# Silane fraction inside a depleting silane–hydrogen plasma

## Result and conventions

I feed a plasma reactor with silane and hydrogen at a total rate of $Q$ molecules per unit time. A fraction $c$ of these molecules is silane and the rest is hydrogen, with $0<c\le 1$. The plasma consumes silane through the net reaction

$$\mathrm{SiH_4 \to Si(film) + 2\,H_2}.$$

The depletion $D$ is the fraction of the fed silane molecules that this reaction consumes, with $0\le D<1$. The symbol $x$ is the mole fraction of silane in the plasma gas, counted over SiH$_4$ and H$_2$. For a stirred plasma in steady state I want to show that

$$x=\frac{c\,(1-D)}{1+cD}.$$

The numerator counts the silane that survives. The denominator counts the growth in the number of gas molecules, since each consumed silane molecule is replaced by two hydrogen molecules.

## Route 1: what enters and what leaves

I draw a boundary around the reactor and balance each species across it. In steady state the amount of each species inside is constant, so its outflow equals its inflow plus its net production.

**Silane.** The inflow is $cQ$ and the consumption is $D\,cQ$. The outflow is therefore

$$Q_{\mathrm S}=cQ(1-D).$$

**Hydrogen.** The inflow is $(1-c)Q$. Each consumed silane molecule yields two hydrogen molecules, so the production is $2D\,cQ$ and the outflow is

$$Q_{\mathrm H}=Q(1-c+2cD).$$

**Check on hydrogen atoms.** The film takes up no hydrogen in the net reaction, so the atoms must balance. The feed carries $4c+2(1-c)=2+2c$ atoms per feed molecule. The exhaust carries

$$4c(1-D)+2(1-c+2cD)=2+2c,$$

which agrees.

**Total.** Adding the two outflows gives

$$Q_{\mathrm S}+Q_{\mathrm H}=Q\,(c-cD+1-c+2cD)=Q(1+cD).$$

The plasma is stirred, and the pump draws from it without preferring either species. The exhaust then has the composition of the plasma, so

$$x=\frac{Q_{\mathrm S}}{Q_{\mathrm S}+Q_{\mathrm H}}=\frac{c(1-D)}{1+cD}.$$

## Route 2: counting the molecules inside by age

Now I leave the exhaust aside and count the plasma's contents directly, by asking when the molecules came in.

Every gas molecule, of either species, has the same probability per unit time $1/\tau$ of being pumped away, however long it has been inside. A silane molecule has in addition a probability per unit time $\nu$ of being consumed. In steady state $\tau$ and $\nu$ are constants, even if $\nu$ depends on the composition and the electron density that the plasma has settled to.

**Silane inside.** A silane molecule that entered a time $t$ ago is still present as silane with probability $e^{-t/\tau}e^{-\nu t}$. Summing over all entry times gives the number of silane molecules in the plasma:

$$N_{\mathrm S}=cQ\int_0^\infty e^{-(\nu+1/\tau)t}\,dt=\frac{cQ\tau}{1+\nu\tau}.$$

**Depletion.** The probability that a silane molecule is consumed before it is pumped away is the depletion:

$$D=\int_0^\infty \nu\,e^{-(\nu+1/\tau)t}\,dt=\frac{\nu\tau}{1+\nu\tau},\qquad 1-D=\frac{1}{1+\nu\tau}.$$

With this, $N_{\mathrm S}=cQ\tau(1-D)$.

**Hydrogen from the feed.** These molecules are lost by pumping alone, so their number is

$$N_{\mathrm H}^{\mathrm{feed}}=(1-c)Q\int_0^\infty e^{-t/\tau}\,dt=(1-c)Q\tau.$$

**Hydrogen from silane.** Take a silane molecule that entered a time $t$ ago and was consumed at age $u<t$. It escaped pumping up to age $u$, and each of its two hydrogen molecules has escaped pumping since then with probability $e^{-(t-u)/\tau}$. The expected number of its hydrogen molecules still inside is

$$2\int_0^t \nu e^{-\nu u}\,e^{-u/\tau}\,e^{-(t-u)/\tau}\,du=2e^{-t/\tau}\left(1-e^{-\nu t}\right).$$

I sum over entry times again:

$$N_{\mathrm H}^{\mathrm{made}}=2cQ\int_0^\infty e^{-t/\tau}\left(1-e^{-\nu t}\right)dt=2cQ\left(\tau-\frac{\tau}{1+\nu\tau}\right)=2cQ\tau D.$$

**Fraction.** The total number of gas molecules inside is

$$N=Q\tau\,\bigl[c(1-D)+(1-c)+2cD\bigr]=Q\tau(1+cD).$$

Dividing $N_{\mathrm S}$ by $N$ cancels both $Q$ and $\tau$:

$$x=\frac{N_{\mathrm S}}{N}=\frac{c(1-D)}{1+cD}.$$

The residence time that the pressure control sets therefore acts on the composition through $D$.

## What follows for undiluted silane

The slope at fixed feed is

$$\frac{\partial x}{\partial D}=-\frac{c(1+c)}{(1+cD)^2}<0,$$

so stronger depletion lowers the silane fraction for every feed. For undiluted silane, $c=1$ and

$$x=\frac{1-D}{1+D}.$$

Hydrogen outnumbers silane when $x<1/2$, which means $D>1/3$. As $D\to1$ the silane fraction tends to zero, although no hydrogen was fed.

To connect this with microcrystalline solar layers I use a model criterion: the gas is hydrogen-rich enough for microcrystalline growth when $x\le x_\mu$, with an assumed threshold $x_\mu=$ 0.05. Solving the result for $D$, with $c\ge x_\mu$, gives the depletion at which the criterion is first met:

$$D_\mu=\frac{c-x_\mu}{c\,(1+x_\mu)}.$$

The silicon deposited per feed molecule at that point is

$$cD_\mu=\frac{c-x_\mu}{1+x_\mu}.$$

It grows with $c$. At the same plasma composition, the undiluted feed thus puts the most silicon into the film per molecule fed.

| Feed fraction $c$ | Depletion needed $D_\mu$ | Si deposited per feed molecule |
|---|---|---|
| 1 | 0.905 | 0.905 |
| 0.5 | 0.857 | 0.429 |
| 0.1 | 0.476 | 0.0476 |

For a case in the high-pressure depletion regime I take undiluted silane at a total pressure of 1000 Pa and a depletion of $D=$ 0.92. The plasma then has a silane fraction of 0.0417, below the assumed threshold. It holds 23 hydrogen molecules per silane molecule, and the silane partial pressure is 41.7 Pa. In this model undiluted silane does supply the gas that the criterion asks for.

Undiluted silane is compared with feeds of $c=$ 0.5 and 0.1 by plotting the silane fraction $x$ on a logarithmic scale against the depletion $D$, with $c$ held fixed along each curve. All three curves fall through the assumed threshold $x_\mu=$ 0.05, and the undiluted feed needs the strongest depletion to reach it.

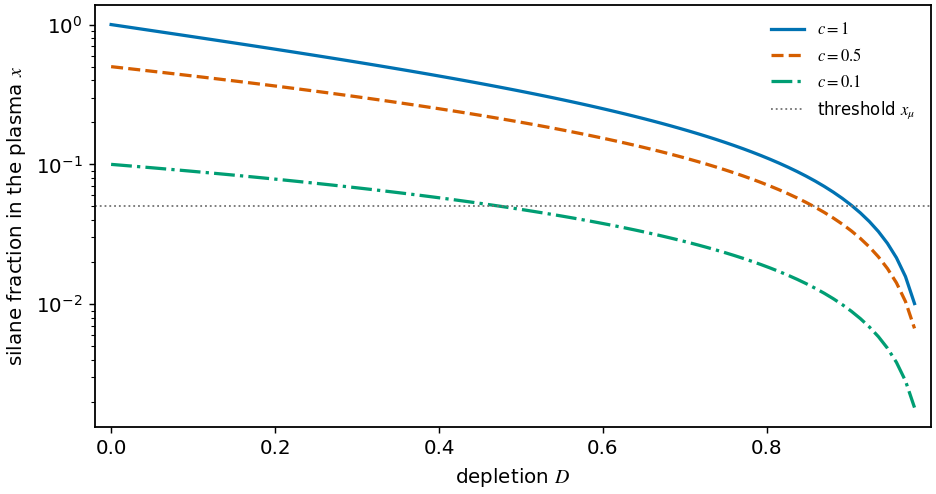

**A second depletion that I must keep apart.** If I compare silane partial pressures with the plasma off and on, at the same total pressure, the fractional drop is

$$D_p=1-\frac{x}{c}=\frac{D(1+c)}{1+cD}.$$

For $0<D<1$ this exceeds $D$, because the added hydrogen dilutes the surviving silane. In the case above $D_p=$ 0.958. A depletion obtained from partial pressures belongs in $x=c(1-D_p)$, and putting it in place of $D$ in the main formula would count the dilution twice.

## What each route assumes

**Both routes** take the following as premises:

- The feed and the plasma are in steady state.
- The net reaction accounts for all consumed silane. The film keeps no hydrogen, and no silicon leaves as powder or as higher silanes.
- Radicals, ions and atomic hydrogen are left out of the molecule count.
- The gas is stirred, so one composition describes the whole plasma.

**Route 1** further assumes that the exhaust has the plasma's composition. It needs no rate law and no distribution of residence times, because $D$ enters as a given total conversion. For the exhaust composition alone, stirring is not needed either. Stirring and unselective pumping carry the result from the exhaust back into the plasma.

**Route 2** further assumes that removal by the pump is memoryless, with the same $\tau$ for silane and hydrogen. It also assumes that every silane molecule has the same consumption probability per unit time $\nu$, and that the two hydrogen molecules appear at the moment the silane is consumed. In return it counts the contents of the plasma without using the exhaust composition, and it ties the depletion to the rates through $\nu\tau=D/(1-D)$.